## Appendix: Coefficient of performance of a cascaded thermoelectric cooler

### 1. Conventions and premises

A cascade of $N$ thermoelectric stages carries heat from a cold plate at $T_c$ to a heat sink at $T_h>T_c$. All temperatures are absolute. Stage 1 is the coldest. Stage $i$ works between $T_{i-1}$ on its cold side and $T_i$ on its hot side, with $T_0=T_c$ and $T_N=T_h$. It takes up the heat flow $Q_i$ on its cold side and receives the electrical power $W_i$. Its coefficient of performance is $\phi_i=Q_i/W_i$, and that of the cascade is

$$\mathrm{COP}=\frac{Q_1}{W_1+W_2+\dots+W_N}.\tag{1}$$

The derivation rests on these premises.

- **P1.** The state is steady. All heat rejected by one stage enters the next, there is no other heat path, and the interfaces between stages have no thermal resistance.
- **P2.** Within a stage the Seebeck coefficient, electrical resistivity and thermal conductivity of each leg are constant. Heat flows along the legs only, and the electrical contacts have no resistance.
- **P3.** The current and the leg cross-sections of each stage can be chosen freely.
- **P4.** The product of figure of merit and mean temperature, defined in Section 3, has the same value in every stage. This premise enters from Section 4 on.

### 2. Energy balance of the cascade

In the steady state, stage $i$ rejects the heat it has taken up plus the electrical power it has received. By P1 this sum is the load of the next stage:

$$Q_{i+1}=Q_i+W_i=Q_i\left(1+\frac1{\phi_i}\right).\tag{2}$$

For $i=N$, the symbol $Q_{N+1}$ denotes the heat flow into the sink. Repeated use of (2) gives

$$Q_{N+1}=Q_1\prod_{i=1}^{N}\left(1+\frac1{\phi_i}\right).$$

Adding the first equality in (2) over all stages gives $Q_{N+1}=Q_1+\sum_i W_i$. Division by $Q_1$ and use of (1) turn this into $Q_{N+1}/Q_1=1+1/\mathrm{COP}$. Hence

$$1+\frac1{\mathrm{COP}}=\prod_{i=1}^{N}\left(1+\frac1{\phi_i}\right).\tag{3}$$

This step used P1 and energy conservation. It holds for any positive $\phi_i$, equal or not.

If all stages have the same coefficient $\phi'$, then (3) becomes

$$\mathrm{COP}=\frac{1}{\left(1+1/\phi'\right)^N-1},\qquad Q_{i+1}=\left(1+\frac1{\phi'}\right)Q_i .\tag{4}$$

Each stage must therefore pump $1+1/\phi'$ times the heat of its colder neighbour. It remains to find $\phi'$ from the temperatures and the material.

### 3. The best coefficient of a single stage

**Heat flows.** Consider one stage with cold side $T_-$, hot side $T_+$, difference $\Delta T=T_+-T_->0$ and mean $T_m=(T_-+T_+)/2$. A leg of length $L$, cross-section $A$, thermal conductivity $\kappa$ and resistivity $\rho$ carries the current $I$. With $x$ measured from the cold end, the steady heat equation is

$$\kappa A\,\frac{d^2T}{dx^2}+\frac{I^2\rho}{A}=0 .$$

There is no Thomson term, because the Seebeck coefficient is constant. The solution with the required end temperatures is

$$T(x)=T_-+\Delta T\,\frac{x}{L}+\frac{I^2\rho}{2\kappa A^2}\,x(L-x).$$

The heat flow from the leg into the cold junction is

$$\kappa A\,T'(0)=\frac{\kappa A}{L}\Delta T+\frac12\,I^2\frac{\rho L}{A}.$$

Thus half of the Joule heat arrives at the cold end. The other half leaves at the hot end, since $\kappa A\,T'(L)=\kappa A\,\Delta T/L-\tfrac12I^2\rho L/A$.

The legs of a stage are electrically in series and thermally in parallel. Let $R$ be the sum of their resistances $\rho L/A$ and $K$ the sum of their conductances $\kappa A/L$. Let $S>0$ be the Seebeck coefficient of a couple, taken as the difference between its two legs and summed over the couples. The current direction is chosen so that Peltier heat $ST_-I$ is absorbed on the cold side and $ST_+I$ is released on the hot side. The heat taken up and the heat rejected are then

$$Q_-=ST_-I-\tfrac12I^2R-K\Delta T,\qquad Q_+=ST_+I+\tfrac12I^2R-K\Delta T,$$

and the electrical power is their difference,

$$W=Q_+-Q_-=S\,\Delta T\,I+I^2R .$$

**Reduction to one variable.** Define $Z=S^2/(RK)$ and the reduced current $j=IR/S$, which has the dimension of a temperature. Then

$$Q_-=\frac{S^2}{R}\left(T_-j-\frac{j^2}{2}-\frac{\Delta T}{Z}\right),\qquad W=\frac{S^2}{R}\,j\,(j+\Delta T).$$

The factor $S^2/R$ cancels in $\phi=Q_-/W$. Adding $\tfrac12$ removes the quadratic term from the numerator, and $T_-+\Delta T/2=T_m$ gives

$$\phi+\frac12=\frac{T_m\,j-\Delta T/Z}{j\,(j+\Delta T)} .\tag{5}$$

**Maximum.** Setting the derivative of (5) to zero gives

$$T_m\,j(j+\Delta T)=\left(T_mj-\frac{\Delta T}{Z}\right)(2j+\Delta T),$$

which simplifies to

$$T_m\,j^2-\frac{2\Delta T}{Z}\,j-\frac{\Delta T^2}{Z}=0 .$$

The product of the two roots is negative, so there is one positive root. With

$$M=\sqrt{1+ZT_m}$$

it is

$$j_{\rm opt}=\frac{\Delta T\,(1+M)}{ZT_m}=\frac{\Delta T}{M-1},\tag{6}$$

because $ZT_m=M^2-1$. The right-hand side of (5) tends to $-\infty$ for $j\to0^+$, is positive for large $j$, and tends to zero for $j\to\infty$. The one stationary point at positive $j$ is therefore the maximum. At a stationary point a quotient equals the ratio of the derivatives of its numerator and denominator, so

$$\phi_{\max}+\frac12=\frac{T_m}{2j_{\rm opt}+\Delta T}=\frac{T_m}{\Delta T}\,\frac{M-1}{M+1}.\tag{7}$$

**Compact form.** Define

$$g=\frac{M-1}{M+1},\qquad t=\frac{\Delta T}{2T_m}=\frac{T_+-T_-}{T_++T_-}.$$

Since $M>1$, the material parameter $g$ lies between 0 and 1. Equation (7) becomes

$$\phi_{\max}=\frac{g}{2t}-\frac12=\frac{g-t}{2t},\qquad 1+\frac1{\phi_{\max}}=\frac{g+t}{g-t}.\tag{8}$$

The stage can pump heat if and only if $t<g$.

**Use in the cascade.** The right-hand side of (3) falls when any $\phi_i$ rises, so for given intermediate temperatures each stage should run at its own $\phi_{\max}$. The loads allow this. Multiplying all cross-sections of a stage by a common factor leaves $S$ and $Z$ unchanged and multiplies $S^2/R$ by that factor. At fixed $j$ the heat pumped then grows by the same factor while $\phi$ stays the same. Each stage can thus be sized to its load in (2) without loss of performance.

### 4. Division of the temperature span

By P4, $g$ is now common to all stages. For stage $i$ let $y_i=\ln(T_i/T_{i-1})$. Then $t_i=\tanh(y_i/2)$, and the $y_i$ have the fixed sum

$$\sum_{i=1}^N y_i=Y=\ln\frac{T_h}{T_c}.$$

The logarithm of (3), with (8) inserted, is

$$\ln\left(1+\frac1{\mathrm{COP}}\right)=\sum_{i=1}^N f(y_i),\qquad f(y)=\ln\frac{g+\tanh(y/2)}{g-\tanh(y/2)} .\tag{9}$$

The largest COP belongs to the smallest sum. With $t=\tanh(y/2)$ and $dt/dy=(1-t^2)/2$,

$$f'(y)=\frac{g\,(1-t^2)}{g^2-t^2}=g\left(1+\frac{1-g^2}{g^2-t^2}\right).\tag{10}$$

Because $g<1$, this derivative increases with $t$ on $0<t<g$, and hence with $y$. The function $f$ is strictly convex there, and Jensen's inequality gives

$$\sum_{i=1}^N f(y_i)\ \ge\ N f(Y/N),$$

with equality when all $y_i$ are equal. The best division therefore has equal temperature ratios,

$$\frac{T_i}{T_{i-1}}=\left(\frac{T_h}{T_c}\right)^{1/N},\tag{11}$$

and by (8) all stages then have equal coefficients. Under P4, equal stage coefficients are thus a consequence of the optimisation. Their common value is

$$\phi'=\frac{g}{2t'}-\frac12,\qquad t'=\tanh\frac{Y}{2N}.\tag{12}$$

Equations (4) and (12) give the cascade result

$$\boxed{\ \mathrm{COP}_N=\frac{1}{\left(\dfrac{g+t'}{g-t'}\right)^{N}-1}\ }\tag{13}$$

### 5. Consequences

**Least number of stages.** The condition $t'<g$ requires

$$N>\frac{Y}{2\,\mathrm{artanh}\,g}.\tag{14}$$

**Many stages.** Since $f$ is strictly convex and $f(0)=0$, the ratio $f(y)/y$ increases with $y$. Therefore $Nf(Y/N)$ falls with $N$, and $\mathrm{COP}_N$ rises with each added stage. For $N\to\infty$ the sum tends to $Yf'(0)=Y/g$, so

$$\mathrm{COP}_\infty=\frac{1}{(T_h/T_c)^{1/g}-1}.\tag{15}$$

**Carnot limit.** For $M\to\infty$, $g\to1$ and $(1+t')/(1-t')=e^{Y/N}$. Equation (13) then gives $T_c/(T_h-T_c)$ for every $N$, as the second law requires of a reversible cooler.

**Estimate from a single stage.** Let $\phi_{\rm s}$ be the value of (8) for one stage with the same $M$ across the whole span:

$$\phi_{\rm s}+\frac12=\frac{g}{2t_{\rm s}},\qquad t_{\rm s}=\tanh\frac Y2=\frac{T_h-T_c}{T_h+T_c}.$$

The series of the hyperbolic tangent gives

$$N t'-t_{\rm s}=\frac{Y^3}{24}\left(1-\frac1{N^2}\right)+O(Y^5).$$

Since $t_{\rm s}$ itself begins with $Y/2$, the replacement $t'\approx t_{\rm s}/N$ has a relative error of second order in $Y$. Inserted in (12), it yields

$$\phi'\approx N\left(\phi_{\rm s}+\frac12\right)-\frac12 .\tag{16}$$

The direction of the error is fixed. The hyperbolic tangent is strictly concave for positive argument and vanishes at zero, so $t'>t_{\rm s}/N$ for $N\ge2$. Equation (16) thus overestimates $\phi'$, and through (4) it overestimates the COP.

The number $\phi_{\rm s}$ may be negative. A single stage then pumps no heat across the full span at any current. If condition (14) holds, equation (16) still gives an upper estimate of the positive coefficient $\phi'$, because the inequality $t'>t_{\rm s}/N$ does not depend on the sign of $\phi_{\rm s}$.

### 6. Illustration: six stages down to 170 K

A model cooler with $N=6$ holds a semiconductor detector chip at $T_c=$ 170 K against a heat sink at $T_h=$ 300 K. The chip delivers a heat load of 20 mW. The common value of $ZT_m$ is assumed to be 0.7.

**Material parameter.** The assumed value gives $M=$ 1.304 and $g=$ 0.1319. The span is $Y=$ 0.5680.

**Feasibility.** For a single stage, $t_{\rm s}=$ 0.2766 and $\phi_{\rm s}=$ −0.262. This is negative, so one stage cannot reach 170 K. Condition (14) reads $N>$ 2.14, so the model needs at least three stages. Six satisfy the condition.

**Stage coefficient.** Equation (12) gives $t'=$ 0.04730 and $\phi'=$ 0.894. Each stage pumps $1+1/\phi'=$ 2.12 times the heat of its colder neighbour. The temperatures follow from (11), the loads from (4), and the powers from $W_i=Q_i/\phi'$:

| Stage | Cold side (K) | Hot side (K) | Heat pumped (mW) | Electrical power (mW) |
|---|---|---|---|---|
| 1 | 170.0 | 186.9 | 20.0 | 22.4 |
| 2 | 186.9 | 205.4 | 42.4 | 47.4 |
| 3 | 205.4 | 225.8 | 89.7 | 100 |
| 4 | 225.8 | 248.3 | 190 | 213 |
| 5 | 248.3 | 272.9 | 403 | 450 |
| 6 | 272.9 | 300.0 | 853 | 954 |

**Whole cascade.** Equation (13) gives $\mathrm{COP}_6=$ 0.0112. The total electrical power is 1.79 W, and the sink receives 1.81 W. The warmest stage alone takes 53.4 % of the electrical power.

**Comparison with the estimate.** Equation (16) gives $\phi'\approx$ 0.930, and with (4) a COP of 0.0127. This lies 13.4 % above the value from (13), in the direction derived in Section 5. The limit (15) for infinitely many stages is 0.0137, so six stages reach 81.9 % of it in this model.

The plot below shows the COP against the number of stages for $T_c=$ 170 K, $T_h=$ 300 K and $ZT_m=$ 0.7; the curves between whole $N$ only guide the eye. The COP from (13) rises towards the limit (15) with ever smaller gains per added stage. The estimate lies above it throughout and, for large $N$, even exceeds the limit.

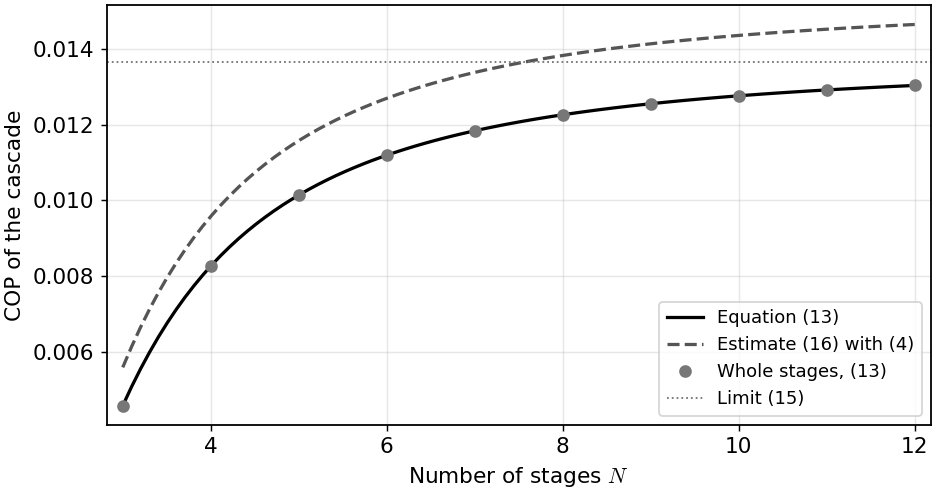

**What the assumed value implies.** A common $ZT_m$ requires $Z$ to vary inversely with the mean temperature of the stage. The model therefore needs $Z=$ 0.00392 K$^{-1}$ in the coldest stage and $Z=$ 0.00244 K$^{-1}$ in the warmest.